# Solution key: energy flux and group velocity in an LC ladder near cutoff

## Question

A model on-chip ladder has identical nodes $n$ at spacing $a$. An oxide capacitor $C$ joins each node to a grounded plate. For each range $p=1,2,\dots,P$, a metal-line inductor $L_p$ joins node $n$ to node $n+p$. The ladder is infinite and the elements are linear. There is no mutual inductance. Resistance and leakage are absent unless introduced explicitly. Write $K_p=1/L_p$, with $K_1>0$ and $K_p\ge 0$ for $p>1$; an absent inductor has $K_p=0$.

- **(a)** Find the equation of motion and the dispersion relation. *[3 marks]*
- **(b)** From time averages, find the energy per cell and the energy flux of a travelling wave, and show that the energy velocity equals the group velocity. *[8 marks]*
- **(c)** Derive the same results by a second method that does not evaluate the power carried by individual inductors. *[8 marks]*
- **(d)** State what each route assumes. *[3 marks]*
- **(e)** Apply the result near cutoff to a ladder with $P=2$. *[6 marks]*

## (a) Equation of motion and dispersion

Let $V_n$ be the voltage of node $n$, and define the node flux $\phi_n$ by $\dot\phi_n=V_n$. The node fluxes and the inductor currents are taken to have no constant part. The voltage across the inductor from $n$ to $n+p$ is $V_n-V_{n+p}$, so its current, counted positive towards $n+p$, is

$$i_{n,p}=K_p(\phi_n-\phi_{n+p}).\tag{1}$$

The current charging the capacitor at node $n$ is the inductor current arriving from the left minus the inductor current leaving to the right:

$$C\ddot\phi_n=\sum_{p=1}^{P}\left(i_{n-p,p}-i_{n,p}\right)=\sum_{p=1}^{P}K_p\left(\phi_{n+p}+\phi_{n-p}-2\phi_n\right).\tag{2}$$

This is the equation of a chain of masses $M$ joined by harmonic springs, with the following correspondence.

| Ladder | Chain |
|---|---|
| node flux $\phi_n$ | displacement $u_n$ |
| voltage $V_n$ | velocity $\dot u_n$ |
| capacitance $C$ | mass $M$ |
| inverse inductance $K_p$ | spring constant $K_p$ |
| current $i_{n,p}$ | force exerted by site $n$ on site $n+p$ |

Take a wave of real amplitude $A$,

$$\phi_n=A\cos(n\theta-\omega t),\qquad \theta=ka,\qquad 0<\theta\le\pi,\qquad \omega>0.\tag{3}$$

The identity $\cos(s+p\theta)+\cos(s-p\theta)=2\cos s\cos p\theta$ turns equation (2) into

$$C\omega^2=D(\theta),\qquad D(\theta)=2\sum_{p=1}^{P}K_p(1-\cos p\theta).\tag{4}$$

Because $K_1>0$ and the other $K_p$ are not negative, $D(\theta)>0$ throughout the stated interval, and $\omega$ is real and positive. A wave with negative $k$ is the mirror image: its frequency is the same, and its flux and group velocity have the opposite sign.

An overbar denotes the average over one period $2\pi/\omega$. The energy velocity is the mean flux divided by the mean energy per length. With mean energy $E$ per cell and mean flux $J$ towards increasing $n$,

$$v_E=\frac{J}{E/a}=\frac{aJ}{E}.\tag{5}$$

The group velocity is $v_g=d\omega/dk=a\,d\omega/d\theta$.

## (b) First derivation: averages over the elements

**Capacitor energy.** The voltage is $V_n=\omega A\sin(n\theta-\omega t)$. Since the mean of a squared sine is $1/2$,

$$T=\tfrac12C\,\overline{V_n^2}=\tfrac14C\omega^2A^2.\tag{6}$$

In the mechanical chain this is the kinetic energy per site.

**Inductor energy.** Each cell owns one inductor of each range, the one that starts at its node and runs to the right. This assignment counts each inductor once. Expanding the square of the flux difference gives

$$\overline{(\phi_n-\phi_{n+p})^2}=\frac{A^2}{2}+\frac{A^2}{2}-2\,\frac{A^2}{2}\cos p\theta=A^2(1-\cos p\theta).$$

The inductor energy per cell is therefore

$$U=\sum_{p=1}^{P}\tfrac12K_p\,\overline{(\phi_n-\phi_{n+p})^2}=\frac{A^2}{2}\sum_{p=1}^{P}K_p(1-\cos p\theta)=\frac{A^2}{4}D(\theta).\tag{7}$$

By the dispersion relation (4), $U=C\omega^2A^2/4=T$. In the mechanical chain $U$ is the potential energy per site. The total is

$$E=T+U=\tfrac12C\omega^2A^2.\tag{8}$$

**Power through one inductor.** The inductor from $n$ to $n+p$ takes the power $V_ni_{n,p}$ from its left node and delivers $V_{n+p}i_{n,p}$ to its right node. The difference is the rate of change of its stored energy:

$$V_ni_{n,p}-V_{n+p}i_{n,p}=L_p\,\frac{di_{n,p}}{dt}\,i_{n,p}=\frac{d}{dt}\left(\tfrac12L_pi_{n,p}^2\right).$$

The stored energy returns to its initial value after a period, so the two powers have the same mean. Evaluate the mean at the right node:

$$\overline{V_{n+p}i_{n,p}}=K_p\left(\overline{V_{n+p}\phi_n}-\overline{V_{n+p}\phi_{n+p}}\right).$$

The second average vanishes, because $V_{n+p}\phi_{n+p}$ is the time derivative of $\phi_{n+p}^2/2$. For the first, put $s=n\theta-\omega t$:

$$\overline{V_{n+p}\phi_n}=\omega A^2\,\overline{\sin(s+p\theta)\cos s}=\tfrac12\omega A^2\sin p\theta.$$

One inductor of range $p$ thus carries the mean power

$$J_p^{(1)}=\tfrac12\omega A^2K_p\sin p\theta.\tag{9}$$

**Number of inductors across a cut.** Cut the ladder between nodes $N$ and $N+1$. An inductor of range $p$ crosses the cut if its left node is one of

$$N-p+1,\;N-p+2,\;\dots,\;N.$$

These are $p$ inductors, and equation (9) gives each of them the same mean power. The flux through the cut is

$$J=\frac{\omega A^2}{2}\sum_{p=1}^{P}pK_p\sin p\theta.\tag{10}$$

The position $N$ has dropped out, so the mean flux is the same through each cut.

**Comparison with the group velocity.** Differentiate equation (4) with respect to $\theta$:

$$2C\omega\frac{d\omega}{d\theta}=D'(\theta)=2\sum_{p=1}^{P}pK_p\sin p\theta.\tag{11}$$

Hence

$$v_g=a\frac{d\omega}{d\theta}=\frac{a}{C\omega}\sum_{p=1}^{P}pK_p\sin p\theta.\tag{12}$$

The energy velocity follows from equations (5), (8) and (10):

$$v_E=a\,\frac{\tfrac12\omega A^2\sum_ppK_p\sin p\theta}{\tfrac12C\omega^2A^2}=\frac{a}{C\omega}\sum_{p=1}^{P}pK_p\sin p\theta=v_g.\tag{13}$$

The factor $p$ enters the two sides for different reasons. In the flux it is the number of inductors across a cut. In the group velocity it comes from differentiating $\cos p\theta$.

**Marking note.** An answer that omits the count $p$ from the flux has $\sum_pK_p\sin p\theta$ in place of the correct sum. The missing part is $\sum_p(p-1)K_p\sin p\theta$. It vanishes for $P=1$, so a check on the nearest-neighbour ladder does not reveal the error.

## (c) Second derivation: a virial argument and a weak leak

This route obtains the energy from the equation of motion and the flux from a power balance. It starts from equations (2) to (4) and uses none of the averages (7), (9) and (10).

**Equality of the two energies.** The product $\phi_n\dot\phi_n$ is periodic, so its time derivative has zero mean:

$$0=\overline{\dot\phi_n^2}+\overline{\phi_n\ddot\phi_n}.$$

Multiply by $C$ and insert the equation of motion (2):

$$C\,\overline{V_n^2}=\sum_{p=1}^{P}K_p\,\overline{\phi_n\left(2\phi_n-\phi_{n+p}-\phi_{n-p}\right)}.\tag{14}$$

In a travelling wave, moving by one cell is equivalent to a shift in time. Averages over a period therefore do not change when all indices move together. This gives $\overline{\phi_n\phi_{n-p}}=\overline{\phi_{n+p}\phi_n}$ and $\overline{\phi_{n+p}^2}=\overline{\phi_n^2}$, so that

$$\overline{\phi_n(2\phi_n-\phi_{n+p}-\phi_{n-p})}=2\overline{\phi_n^2}-2\overline{\phi_n\phi_{n+p}}=\overline{(\phi_n-\phi_{n+p})^2}.$$

The right side of equation (14) is then twice the mean inductor energy per cell. The left side is twice the mean capacitor energy. The two energies are equal, and their sum is

$$E=C\,\overline{V_n^2}=\tfrac12C\omega^2A^2.$$

**A leak at each node.** Connect a small conductance $G>0$ from each node to ground. It draws the current $G\dot\phi_n$, and the equation of motion becomes

$$C\ddot\phi_n+G\dot\phi_n=\sum_{p=1}^{P}K_p\left(\phi_{n+p}+\phi_{n-p}-2\phi_n\right).\tag{15}$$

Keep $\omega$ real and fixed at its lossless value, and allow a complex phase advance $\tilde\theta$:

$$\phi_n=\mathrm{Re}\left[A\,e^{i(n\tilde\theta-\omega t)}\right].\tag{16}$$

Equation (15) requires

$$D(\tilde\theta)=C\omega^2+i\omega G.\tag{17}$$

Here $D$ is a finite sum of cosines and hence analytic for complex argument. Suppose first that $D'(\theta)\ne0$ at the lossless phase advance $\theta$. By the inverse function theorem, equation (17) has one solution near $\theta$ for small $G$:

$$\tilde\theta=\theta+\frac{i\omega G}{D'(\theta)}+O(G^2).$$

Its imaginary part is

$$\eta=\frac{\omega G}{D'(\theta)}+O(G^2).\tag{18}$$

The amplitude at node $n$ is $Ae^{-n\eta}$. The wave decays towards increasing $n$ if $D'(\theta)>0$ and towards decreasing $n$ if $D'(\theta)<0$.

**Power balance of one node.** Let $J_G$ be the mean flux through the cut just to the left of node $0$. Moving the cut one cell to the right multiplies each complex amplitude by $e^{i\tilde\theta}$. A mean power is quadratic in the amplitudes, with one factor complex-conjugated, so it is multiplied by $|e^{i\tilde\theta}|^2=e^{-2\eta}$. The flux leaving to the right of node $0$ is therefore $J_Ge^{-2\eta}$.

The oscillation is periodic in time, so no stored energy accumulates over a period. The flux lost between the two cuts is the power dissipated at node $0$:

$$J_G\left(1-e^{-2\eta}\right)=G\,\overline{V_0^2}=\tfrac12G\omega^2A^2.\tag{19}$$

**Removal of the leak.** The flux is a finite sum of averages that depend continuously on $\tilde\theta$. It therefore tends to the lossless flux $J$ as $G\to0$. In the same limit $(1-e^{-2\eta})/G$ tends to $2\omega/D'(\theta)$, by equation (18). Equation (19) yields

$$J=\lim_{G\to0}\frac{G\omega^2A^2}{2(1-e^{-2\eta})}=\frac{\omega A^2}{4}D'(\theta).\tag{20}$$

Differentiating $C\omega^2=D(\theta)$ gives $D'(\theta)=2C\omega\,d\omega/d\theta$. Therefore

$$J=\tfrac12C\omega^2A^2\,\frac{d\omega}{d\theta}=E\,\frac{d\omega}{d\theta},\qquad v_E=\frac{aJ}{E}=a\frac{d\omega}{d\theta}=v_g.\tag{21}$$

The equality has been reached without counting inductors. Inserting $D'(\theta)=2\sum_ppK_p\sin p\theta$ into equation (20) gives the explicit flux

$$J=\frac{\omega A^2}{2}\sum_{p=1}^{P}pK_p\sin p\theta.$$

**Points where $D'(\theta)=0$.** Since $K_1>0$, $D'$ is a trigonometric polynomial that is not identically zero, and its zeros are isolated. On $0<\theta\le\pi$ the lossless flux, the energy and $d\omega/d\theta$ are continuous functions of $\theta$. The equality at neighbouring values of $\theta$ therefore extends to these points. One of them is $\theta=\pi$, where each $\sin p\theta$ vanishes and both velocities are zero.

**Result in mechanical notation.** With $C\to M$, both derivations give

$$E=\tfrac12M\omega^2A^2,\qquad J=\frac{\omega A^2}{2}\sum_ppK_p\sin(pka),\qquad \frac{aJ}{E}=\frac{d\omega}{dk}.$$

## (d) What each route assumes

Both routes assume linear elements, identical cells, a single travelling wave of real $k$ in the lossless ladder, and $\omega>0$. Both define the flux as the mean power passing a cut.

**First route.**

- It requires the mean power of each inductor and the number of inductors that cross a cut.
- It uses the dispersion relation to equate the two energies, and its derivative to identify the group velocity.
- It needs real $\theta$ alone. It extends to unlimited range if $\sum_ppK_p$ converges, since the series for $D$ and for $D'$ then converge uniformly and term-by-term differentiation is allowed.

**Second route.**

- It requires periodicity in time and invariance under translation for the virial step.
- It requires energy conservation with a leak, and a flux that is continuous as the leak is removed.
- It needs $D$ at complex argument near the real axis. The finite range $P$ guarantees this.
- It divides by $D'(\theta)$, so points of zero group velocity are reached by continuity.

## (e) Ladder with two ranges near cutoff

Take $P=2$ and measure the phase advance from the zone edge by $\delta=\pi-\theta$. With $c=\cos\theta$,

$$D=2K_1(1-c)+4K_2(1-c^2),\qquad \frac{dD}{dc}=-2K_1-8K_2c.$$

If $4K_2<K_1$, this derivative is negative for $-1\le c\le1$. The frequency then rises steadily with $\theta$ and has its maximum at $\theta=\pi$. The cutoff frequency is

$$\omega_c=2\sqrt{K_1/C}.\tag{22}$$

The second range does not enter $\omega_c$, because nodes two cells apart oscillate in phase at $\theta=\pi$.

**Expansion.** For small $\delta$,

$$D(\pi-\delta)=2K_1(1+\cos\delta)+2K_2(1-\cos2\delta)=4K_1-(K_1-4K_2)\delta^2+O(\delta^4).$$

To leading order this gives

$$\omega_c-\omega\simeq\frac{K_1-4K_2}{2C\omega_c}\,\delta^2,\qquad v_g\simeq\frac{a(K_1-4K_2)}{C\omega_c}\,\delta.\tag{23}$$

Eliminating $\delta$ gives the velocity in terms of the distance from cutoff:

$$v_g\simeq a\sqrt{\frac{2(K_1-4K_2)(\omega_c-\omega)}{C\omega_c}}.\tag{24}$$

At fixed voltage amplitude $V_0=\omega A$, the energy per cell is $E=CV_0^2/2$ and does not depend on $\theta$. The flux is

$$J=\frac{V_0^2}{2\omega}\left(K_1\sin\theta+2K_2\sin2\theta\right).\tag{25}$$

The flux thus vanishes linearly in $\delta$ while the stored energy stays constant.

**Numbers.** The model ladder has the assumed values $L_1=$ 1 nH, $L_2=$ 10 nH, $C=$ 100 fF and $a=$ 0.1 mm. The voltage amplitude is given as $V_0=$ 10 mV. Here $L_2>4L_1$, so the condition $4K_2<K_1$ holds. The cutoff is at $\omega_c=$ 2.00 × 10¹¹ rad/s, and the mean energy per cell is $E=$ 5.00 × 10⁻¹⁸ J.

| $\theta/\pi$ | $\omega/\omega_c$ | $J$ (W) | $v_E=v_g$ (m/s) |
|---|---|---|---|
| 0.9 | 0.99251 | 4.82 × 10⁻⁸ | 9.65 × 10⁵ |
| 0.95 | 0.99814 | 2.37 × 10⁻⁸ | 4.74 × 10⁵ |
| 0.99 | 0.99993 | 4.71 × 10⁻⁹ | 9.43 × 10⁴ |

The flux and the velocity fall together from row to row, since $v_E=aJ/E$ with constant $E$. In the last row the leading law (23) gives 9.42 × 10⁴ m/s.

The full group velocity (12) lies above the leading law (23) away from cutoff, and the two curves merge as $\theta\to\pi$, where both reach zero. They are plotted against $\theta/\pi$ with $L_1=$ 1 nH, $L_2=$ 10 nH, $C=$ 100 fF and $a=$ 0.1 mm held fixed.

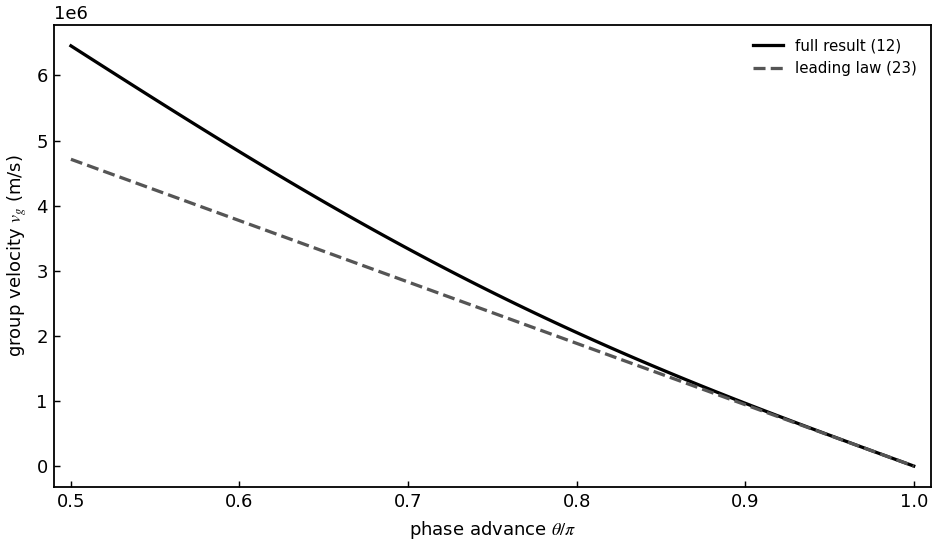

**Marking note.** If the count $p$ is omitted, the sum near cutoff becomes $(K_1-2K_2)\delta$ instead of $(K_1-4K_2)\delta$. For this model the flux is then too large by a factor that tends to 1.33 as $\delta\to0$.

**Nearest-neighbour check.** For $K_2=0$, equation (4) gives $\omega=\omega_c\sin(\theta/2)$. Differentiation yields

$$v_g=\frac{a\omega_c}{2}\cos\frac{\theta}{2}=\frac a2\sqrt{\omega_c^2-\omega^2}.$$

Equation (25) becomes

$$J=\frac{V_0^2\sin\theta}{2\omega L_1}=\frac{V_0^2}{2}\sqrt{\frac{C}{L_1}}\,\cos\frac{\theta}{2}.$$

Multiplying this flux by $a$ and dividing by $CV_0^2/2$ gives $(a/\sqrt{L_1C})\cos(\theta/2)$. Since $\omega_c=2/\sqrt{L_1C}$, this is the group velocity just found.